# How much reaction time is a cooling exhaust pipe worth?

**Question**

NF₃ diluted in process gas leaves my heated reactor at 1200 K and cools in the pipe behind it. At the reactor outlet the gas moves at 10 m/s and its temperature falls by 500 K per metre of pipe. At the end of the pipe it has reached 600 K.

Some NF₃ must still decompose on the way. I would like to book this as extra residence time at 1200 K, so that I can add it to the residence time of the reactor. Counting the whole time in the pipe is surely too generous, and counting none of it is too strict. What is the right equivalent time, which part of the temperature drop earns it, and how much does the shape of the cooling curve matter?

---

**Answer**

For a first-order reaction with activation energy $E$, gas that starts at $T_0$ and cools at the initial rate $q$ collects about as much reaction as it would in the time

$$t_{\rm eq}\approx\frac{RT_0^2}{E\,q}$$

at constant $T_0$. This is the time the gas would need, at its initial cooling rate, to cool by $\delta=RT_0^2/E$. The first $\delta$ of the drop earns a fraction of about $1-1/e$ of the total, and the first $3\delta$ earn about $1-e^{-3}$. The derivation below also gives the correction for the shape of the cooling curve.

## Premises and conventions

1. **Parcel.** I follow a parcel of gas that exchanges no NF₃ with its neighbours. Time $t$ starts when it leaves the reactor and ends at $t_1$. The parcel contains the amount $n(t)$ of NF₃. I use the amount and not the concentration, because the concentration also changes when the parcel contracts on cooling.

2. **Reaction.** NF₃ is removed irreversibly and to first order:
$$\frac{dn}{dt}=-k(T)\,n,\qquad k(T)=A\,e^{-E/(RT)},$$
with constant $A$ and $E>0$. Here $E$ is a molar energy, $R$ is the gas constant and $T$ is the absolute temperature.

3. **Cooling.** The temperature falls from $T_0$ to $T_1$ according to
$$\frac{dT}{dt}=-r(T),\qquad r(T_0)=q,$$
where $r$ is continuous and positive on $[T_1,T_0]$. Thus $q$ is a positive number, the initial cooling rate.

In steady flow, a parcel moving at speed $v$ along the pipe coordinate $z$ sees $dT/dt=v\,dT/dz$. The initial cooling rate is therefore the product of your two outlet readings, $q=v_0\,|dT/dz|_0$.

## Step 1: from the rate law to an equivalent time

Dividing the rate law by $n$ and integrating gives

$$\frac{n(t_1)}{n(0)}=e^{-X},\qquad X=\int_0^{t_1}k(T(t))\,dt .$$

The dimensionless number $X$ is the exposure. It fixes the surviving fraction completely, whatever the temperature history behind it. Define

$$t_{\rm eq}=\frac{X}{k(T_0)} .$$

A parcel held at $T_0$ for the time $t_{\rm eq}$ has the exposure $k(T_0)\,t_{\rm eq}=X$, and hence the same surviving fraction. Exposures of successive sections add, because they are integrals over successive times. So $t_{\rm eq}$ may be added to the time spent in a reactor at $T_0$, which is the bookkeeping you want.

## Step 2: from time to temperature

The temperature falls strictly, so it can replace time as the integration variable. With $dt=-dT/r(T)$,

$$t_{\rm eq}=\int_{T_1}^{T_0}\exp\!\left[-\frac{E}{R}\left(\frac1T-\frac1{T_0}\right)\right]\frac{dT}{r(T)} .$$

The prefactor $A$ has cancelled. The equivalent time depends on the activation energy and on the cooling curve, while the exposure also needs $k(T_0)$.

The exponent suggests the variable

$$u=\frac{E}{R}\left(\frac1T-\frac1{T_0}\right),\qquad \varepsilon=\frac{RT_0}{E}.$$

Then $k(T)=k(T_0)\,e^{-u}$. Solving for the temperature gives

$$T=\frac{T_0}{1+\varepsilon u},\qquad dT=-\frac{\varepsilon T_0}{(1+\varepsilon u)^2}\,du .$$

The start $T=T_0$ corresponds to $u=0$. The end $T=T_1$ corresponds to

$$U=\frac{x_1}{\varepsilon},\qquad x_1=\frac{T_0}{T_1}-1 .$$

Since $\varepsilon T_0=RT_0^2/E=\delta$, the integral becomes

$$t_{\rm eq}=\frac{\delta}{q}\int_0^{U}e^{-u}\,\psi(\varepsilon u)\,du,\qquad
\psi(x)=\frac{q}{(1+x)^2\;r\!\left(\dfrac{T_0}{1+x}\right)} . \tag{1}$$

No approximation has been made so far. The factor $\delta/q$ is the result announced above, and the remaining integral is a pure number. It has to be shown that this number tends to 1.

## Step 3: the limit of large activation energy

Keep $T_0$, $T_1$ and the function $r$ fixed and let $E/(RT_0)$ grow, so that $\varepsilon\to0$. Three things happen in (1):

- The upper limit $U=x_1/\varepsilon$ goes to infinity.
- At each fixed $u$, $\psi(\varepsilon u)$ goes to $\psi(0)=q/r(T_0)=1$.
- The integrand stays below $C e^{-u}$, where $C$ is the maximum of the continuous function $\psi$ on $[0,x_1]$. This $C$ does not depend on $\varepsilon$.

The bound $Ce^{-u}$ has a finite integral, so the dominated convergence theorem allows the limit to be taken inside the integral:

$$\int_0^U e^{-u}\psi(\varepsilon u)\,du\;\longrightarrow\;\int_0^\infty e^{-u}\,du=1 .$$

Hence

$$\boxed{\,t_{\rm eq}\simeq\frac{RT_0^2}{E\,q},\qquad X\simeq k(T_0)\,\frac{RT_0^2}{E\,q}\,}$$

where $\simeq$ means that the ratio of the two sides tends to 1.

The initial rate $q$ appears, and not an average over the pipe, because the weight $e^{-u}$ confines the integral to values of $u$ of order one. There the temperature is $T_0/(1+\varepsilon u)$, which approaches $T_0$ as $\varepsilon\to0$.

## Step 4: which part of the drop earns the time

Consider the first part of the drop, from $T_0$ to $T_0-y\delta$, with a fixed number $y$. Since $\delta=\varepsilon T_0$, this part ends at $T=T_0(1-\varepsilon y)$, or

$$u_y=\frac1\varepsilon\left(\frac{1}{1-\varepsilon y}-1\right)=\frac{y}{1-\varepsilon y}\;\longrightarrow\;y .$$

Its share of the exposure is the integral in (1) taken up to $u_y$, divided by the integral up to $U$. The argument of Step 3 applies to both, so

$$\text{share of the first }y\delta\;\longrightarrow\;\int_0^y e^{-u}\,du=1-e^{-y}.$$

| Part of the drop | Limiting share of the exposure |
|---|---|
| first $\delta$ | 63.2 % |
| first $2\delta$ | 86.5 % |
| first $3\delta$ | 95.0 % |
| first $5\delta$ | 99.3 % |

So $\delta$ is the scale of the useful drop and not its end. A fraction $1/e$ of the exposure is still to come after the first $\delta$. The product $k(T_0)\,\delta/q$ nevertheless gives the whole exposure, because the area under $e^{-y}$ from zero to infinity equals that of a rectangle of height 1 and width 1.

## Step 5: bounds for a constant cooling rate

How large must $E/(RT_0)$ be, and how long must the cooling last? For $r(T)=q$ throughout, both questions have a definite answer. Here $\psi(x)=(1+x)^{-2}$, and (1) reads

$$\frac{q\,t_{\rm eq}}{\delta}=\int_0^U\frac{e^{-u}}{(1+\varepsilon u)^2}\,du .$$

*Upper bound.* For $u>0$ the denominator exceeds 1, so the integral is smaller than $\int_0^\infty e^{-u}du=1$.

*Lower bound.* The function $(1+x)^{-2}$ is convex for $x\ge0$ and therefore lies on or above its tangent at $x=0$, which is $1-2x$. Extended to infinity, the integral is thus at least

$$\int_0^\infty e^{-u}(1-2\varepsilon u)\,du=1-2\varepsilon .$$

The extension has added at most $\int_U^\infty e^{-u}du=e^{-U}$. Together,

$$1-2\varepsilon-e^{-U}\;\le\;\frac{q\,t_{\rm eq}}{\delta}\;<\;1 . \tag{2}$$

The two conditions are now separate. A large activation energy means $2\varepsilon=2RT_0/E\ll1$. Long enough cooling means $e^{-U}\ll1$, and since $k(T_1)=k(T_0)e^{-U}$, this says that the rate coefficient at the end of the pipe is small compared with that at its start. For a constant cooling rate, the simple formula errs on the high side.

## Step 6: the shape of the cooling curve

Now let $r$ be twice continuously differentiable on $[T_1,T_0]$. Its relative slope at the outlet is measured by

$$m=\frac{T_0\,r'(T_0)}{r(T_0)} .$$

The logarithm of $\psi$ is $\ln q-\ln r\big(T_0/(1+x)\big)-2\ln(1+x)$. Its derivative at $x=0$ is $m-2$, because $T_0/(1+x)$ has the derivative $-T_0$ there. With $\psi(0)=1$, Taylor's theorem gives

$$\psi(x)=1+(m-2)\,x+\rho(x),\qquad |\rho(x)|\le C'x^2\quad\text{on }[0,x_1],$$

with a constant $C'$ independent of $\varepsilon$. Insert $x=\varepsilon u$ into (1):

- The linear term contributes $(m-2)\,\varepsilon$, since $\int_0^\infty u\,e^{-u}du=1$.
- The remainder contributes at most $C'\varepsilon^2\int_0^\infty u^2e^{-u}du=2C'\varepsilon^2$.
- Replacing $U$ by infinity in the first two terms changes the result by $e^{-U}\,[1+(m-2)(\varepsilon+x_1)]$ in magnitude. With $U=x_1/\varepsilon$, this vanishes faster than any power of $\varepsilon$.

Therefore

$$t_{\rm eq}=\frac{RT_0^2}{E\,q}\left[1+(m-2)\frac{RT_0}{E}+O(\varepsilon^2)\right]. \tag{3}$$

Two cooling laws show how it works.

**Constant rate.** Here $m=0$ and the bracket is $1-2\varepsilon$, in agreement with (2).

**Newtonian cooling towards a wall at $T_w<T_1$.** Here

$$r(T)=q\,\frac{T-T_w}{T_0-T_w},\qquad m=\frac{T_0}{T_0-T_w}.$$

The cooling slows down as the gas approaches the wall temperature. The gas thus spends longer at each lower temperature than it would at the constant rate $q$, and this raises $t_{\rm eq}$. The condition $T_w<T_1$ matters: at all later times $k(T)$ stays above $k(T_w)>0$, so the exposure of a parcel followed forever would grow without limit. An end point must be set.

**If the pipe starts with a hot section.** Suppose insulation keeps the gas at $T_0$ for a time $t_h$ before it starts to cool at the rate $q$. The exposure integral splits into $k(T_0)\,t_h$ and the cooling part, so the equivalent time is $t_h+t_{\rm eq}$. The rate $q$ must then be read where the cooling starts.

## Numerical illustration: NF₃ leaving the reactor at 1200 K

Your readings give the initial cooling rate

$$q=v_0\left|\frac{dT}{dz}\right|_0=5000\ \mathrm{K/s}.$$

For the reaction I assume $E=200$ kJ/mol and $k(T_0)=20\ \mathrm{s^{-1}}$. These are parameters of a model, so the times and fractions below belong to that model and are not measured properties of NF₃.

**Scale of the drop.** The expansion parameter is $\varepsilon=RT_0/E=0.0499$, and

$$\delta=\frac{RT_0^2}{E}=59.9\ \mathrm{K}.$$

**Equivalent time.** The simple formula gives

$$t_{\rm eq}\approx\frac{\delta}{q}=12.0\ \mathrm{ms}.$$

At the constant rate $q$, the cooling from 1200 K to 600 K takes 120 ms. The pipe is therefore worth 10 % of the time the gas spends cooling in it.

**Exposure.** With the assumed rate coefficient,

$$X\approx k(T_0)\,t_{\rm eq}=0.239,\qquad e^{-X}=0.787.$$

Of the NF₃ that leaves the reactor, 21.3 % decomposes in the pipe.

**Check against the full integral.** I evaluate $\int k\,dt$ numerically for two cooling laws with the same $q$ and the same end temperature. The first has a constant rate. The second is Newtonian with an assumed wall temperature of 400 K, for which $m=1.5$.

| Calculation | $t_{\rm eq}$ (ms) | Surviving fraction |
|---|---|---|
| simple formula $\delta/q$ | 12.0 | 0.787 |
| constant rate, full integral | 10.9 | 0.804 |
| constant rate, formula (3) | 10.8 | 0.806 |
| Newtonian, full integral | 11.7 | 0.791 |
| Newtonian, formula (3) | 11.7 | 0.792 |

The simple formula exceeds the full integral by 9.6 % for the constant rate and by 2.2 % for the Newtonian law. In the constant-rate case, the first 59.9 K of the drop earn 68.4 % of the exposure, and the first 180 K earn 97.8 %.

The plot below shows how the equivalent time at 1200 K builds up as the gas cools, for both cooling laws with $E=200$ kJ/mol, $q=5000$ K/s and, in the Newtonian case, $T_w=400$ K. Both curves climb steeply over the first $\delta$ and are almost flat beyond $3\delta$. The Newtonian curve levels off above the constant-rate one, and both stay below the simple formula $\delta/q$.

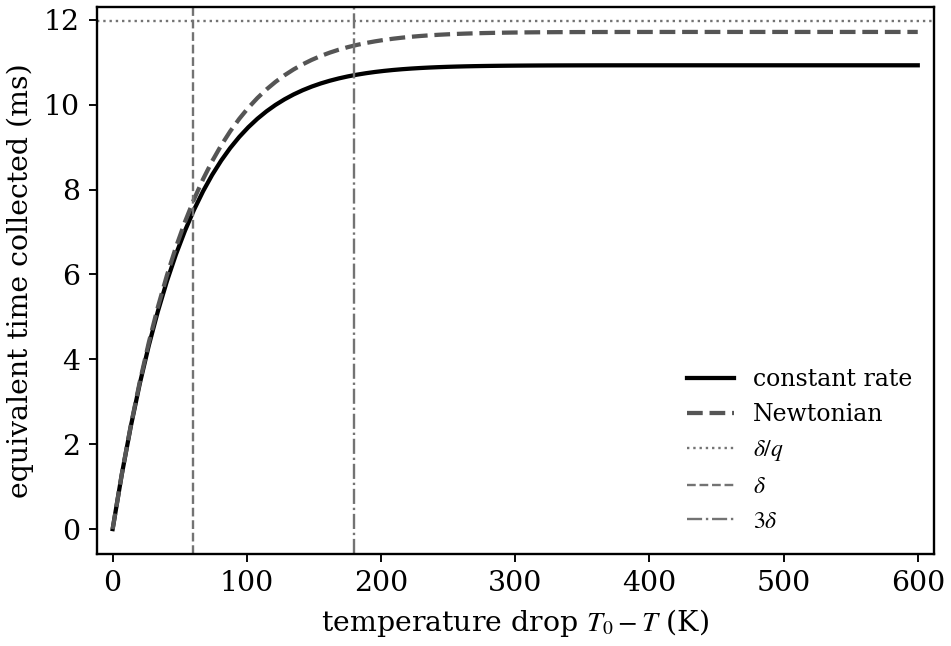

For your bookkeeping, add 10.9 ms at 1200 K to the residence time of the reactor if the cooling rate is constant, or 11.7 ms if the gas follows the Newtonian law.